\section*{Chloride dosing with a delayed titration}

\subsection*{Question}

The chloride concentration $C$ of a model copper plating bath is held at a constant set-point $C_{\mathrm{set}}$ by proportional dosing. A potentiometric titration takes 600 s, and sampling and mixing add an assumed 300 s. The assumed gain is $K=$ 3.0 × 10⁻⁴ s$^{-1}$. The loop is switched on at $t=0$, after the bath has stood at a constant chloride deficit of 10 g/m$^3$ for at least one full delay.

Predict the sign and size of the effect, first by reasoning and then by calculation, when
\begin{enumerate}
\item[(a)] the titration time is doubled;
\item[(b)] the gain is quadrupled, with the original titration time;
\item[(c)] the titration time is doubled while the gain stays quadrupled;
\item[(d)] the initial deficit is doubled in the loop of part (b).
\end{enumerate}

\subsection*{Premises and criterion}

Let $\varepsilon=C-C_{\mathrm{set}}$, and let $\tau$ be the sum of titration time and sampling and mixing delay. Titrations overlap, so that at each instant a reading of age $\tau$ is available. The bath is well mixed and has constant volume. A constant base feed balances the chloride loss and is large enough for the total feed to stay non-negative during the times considered. The correction then obeys
\begin{equation}
\frac{d\varepsilon}{dt}=-K\,\varepsilon(t-\tau),\qquad K>0 .
\end{equation}
The trial solution $\varepsilon\propto \mathrm{e}^{zt/\tau}$, with $\mathrm{e}$ Euler's number, gives
\begin{equation}
z=-\kappa\,\mathrm{e}^{-z},\qquad \kappa=K\tau .
\end{equation}
Gain and delay therefore fix the character of the response through their product alone.

\textbf{Real roots.} With $z=-r$ the condition is $\kappa=r\,\mathrm{e}^{-r}$. The right side has its maximum $1/\mathrm{e}$ at $r=1$, so real roots exist only for $\kappa\le 1/\mathrm{e}$, and they are negative.

\textbf{Complex roots.} With $z=x+iy$ and $y>0$, separation into real and imaginary parts gives
\begin{equation}
x=-y\cot y,\qquad \kappa=\frac{y}{\sin y}\,\mathrm{e}^{-y\cot y},\qquad \sin y>0 .
\end{equation}
On $0<y<\pi$ this $\kappa$ rises from $1/\mathrm{e}$ without bound, because
\begin{equation}
\frac{d\ln\kappa}{dy}=\frac{(1-y\cot y)^2+y^2}{y}>0 .
\end{equation}
Hence each $\kappa>1/\mathrm{e}$ has one root with $0<y<\pi$, together with its conjugate. All other complex roots have $|y|>2\pi$.

\textbf{Leading root.} Since $|z|=\kappa\,\mathrm{e}^{-x}$, the root of smallest modulus has the largest real part. For $\kappa\le1/\mathrm{e}$ it is the real root with $r\le 1$. For $1/\mathrm{e}<\kappa\le\pi/2$ it is the pair with $0<y\le\pi/2$, whose modulus $y/\sin y$ is at most $\pi/2$. Its real part $-y\cot y$ is negative for $y<\pi/2$, zero at $y=\pi/2$, where $\kappa=\pi/2$, and positive beyond. The equation is linear and retarded, with constant coefficients and a fixed delay. Such an equation is asymptotically stable if and only if all its roots have negative real parts, so
\begin{equation}
\text{stable: } K\tau<\frac{\pi}{2},\qquad
\text{leading mode free of oscillation: } K\tau\le\frac{1}{\mathrm{e}} .
\end{equation}

\textbf{No overshoot from a constant start.} Take $\varepsilon>0$ before $t=0$; a deficit follows by reversing the sign. Let $\kappa\le1/\mathrm{e}$. As long as $\varepsilon(t-\tau)<\mathrm{e}\,\varepsilon(t)$, the rate satisfies $d\varepsilon/dt>-\varepsilon/\tau$. Integration over one delay gives $\varepsilon(t)>\varepsilon(t-\tau)/\mathrm{e}$, so the inequality cannot first fail at any later time. The error keeps its sign and shrinks steadily.

\textbf{First overshoot for $\kappa\ge1$.} Let $\varepsilon_0$ be the constant initial error and $\theta=t/\tau$. Integration over the first two delays gives
\begin{equation}
\frac{\varepsilon}{\varepsilon_0}=
\begin{cases}
1-\kappa\theta, & 0\le\theta\le1,\\[2pt]
1-\kappa\theta+\tfrac12\kappa^2(\theta-1)^2, & 1\le\theta\le2 .
\end{cases}
\end{equation}
The error crosses zero at $\theta=1/\kappa$. The dosing correction reverses one delay later, where
\begin{equation}
\frac{\varepsilon}{\varepsilon_0}=\frac12-\kappa .
\end{equation}
An initial deficit thus becomes an excess of $(\kappa-\tfrac12)$ times its size.

\subsection*{Starting state}

Here $\tau=$ 900 s and $\kappa=$ 0.270, below $1/\mathrm{e}=$ 0.368. The deficit closes without overshoot. The leading mode falls by a factor $\mathrm{e}$ in $\tau/r=$ 2224 s.

\subsection*{(a) Titration time doubled}

\textbf{Reasoning.} The sampling and mixing delay is unchanged, so $\tau$ and $\kappa$ rise by less than a factor of two. If $\kappa$ passes $1/\mathrm{e}$ but stays below $\pi/2$, the loop remains stable and starts to oscillate. The decay need not become slower: on the real branch the decay rate $\sigma=r/\tau$ obeys $\sigma=K\mathrm{e}^{\sigma\tau}$ and rises with delay, from $K$ at $\tau=0$ to $\mathrm{e}K$ at $\kappa=1/\mathrm{e}$.

\textbf{Calculation.} The delay grows by a factor of 1.67 to 1500 s, and $\kappa=$ 0.450. The leading root has $y=$ 0.628 and $x=$ −0.865. The decay time $\tau/|x|$ is 1734 s, shorter than at the start, while the approach has become oscillatory. In each half period the leading mode changes sign and its amplitude is multiplied by 0.013.

\subsection*{(b) Gain quadrupled}

\textbf{Reasoning.} Without delay the decay rate would equal $K$ and would quadruple. With delay, $\kappa$ quadruples as well. Beyond $1/\mathrm{e}$ the product of decay rate and delay is $y\cot y$, which falls from 1 to 0 as $\kappa$ approaches $\pi/2$. Stronger dosing can therefore lengthen the settling.

\textbf{Calculation.} Now $\kappa=$ 1.08, which is stable but oscillatory. The decay time is 3404 s, longer than at the start despite the higher gain. Since $\kappa>1$, the overshoot formula applies: the deficit turns into an excess of 5.80 g/m$^3$ at $t=\tau(1+1/\kappa)=$ 1733 s.

\subsection*{(c) Titration time doubled at the quadrupled gain}

\textbf{Reasoning.} At this gain, stability requires a titration time below
\begin{equation}
t_{\max}=\frac{\pi}{2K}-t_{\mathrm{mix}},
\end{equation}
where $t_{\mathrm{mix}}$ is the sampling and mixing delay. This limit is 1009 s, and the doubled titration takes 1200 s. The oscillation must grow, although each change alone leaves the loop stable.

\textbf{Calculation.} The product is $\kappa=$ 1.80, above $\pi/2=$ 1.57. The first excess is 13 g/m$^3$, larger than the initial deficit. The leading mode grows by a factor of 1.45 per period.

Either change alone leaves a response that settles at the set-point, whereas both together make the oscillation grow. The curves show the chloride error $\varepsilon$ after the loop is switched on, for an initial deficit of 10 g/m$^3$ and a sampling and mixing delay of 300 s in every case.

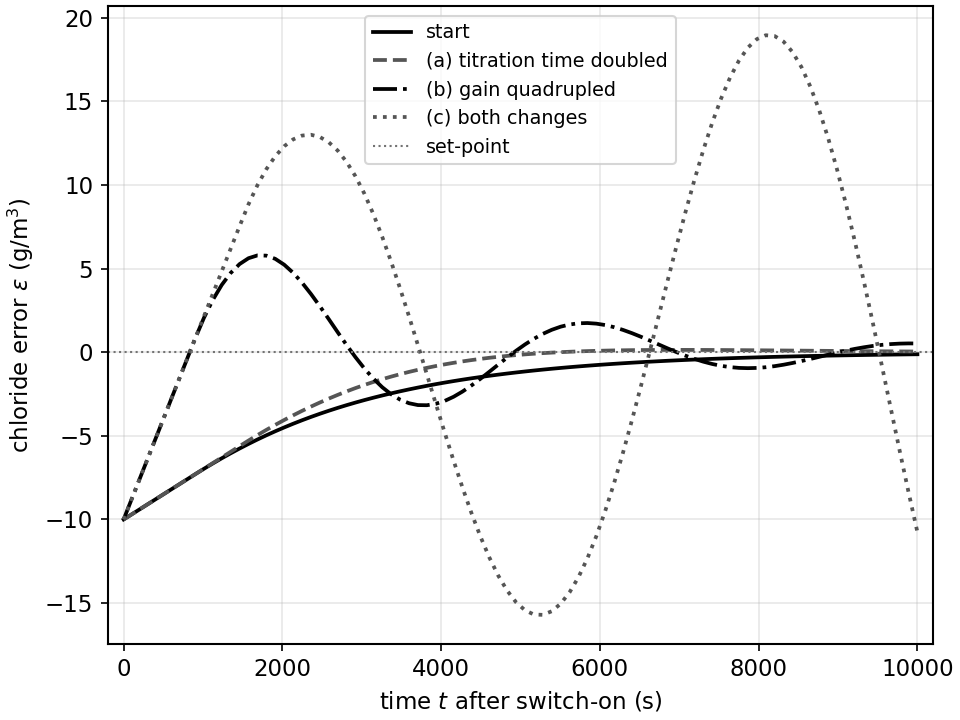

\subsection*{(d) Initial deficit doubled in the loop of part (b)}

\textbf{Reasoning.} The equation is linear and $\kappa$ does not contain the error. Stability, period and decay time stay the same, and every deviation doubles.

\textbf{Calculation.} The first excess rises from 5.80 to 11.6 g/m$^3$, again at 1733 s.

\subsection*{Summary of the responses}

\begin{center}
\begin{tabular}{lccl}
Case & $K\tau$ & Period $2\pi\tau/y$ (s) & Response\\
\hline
Start & 0.270 & none & steady decay\\
(a) & 0.450 & 15014 & decaying oscillation\\
(b), (d) & 1.08 & 4093 & decaying oscillation\\
(c) & 1.80 & 5781 & growing oscillation
\end{tabular}
\end{center}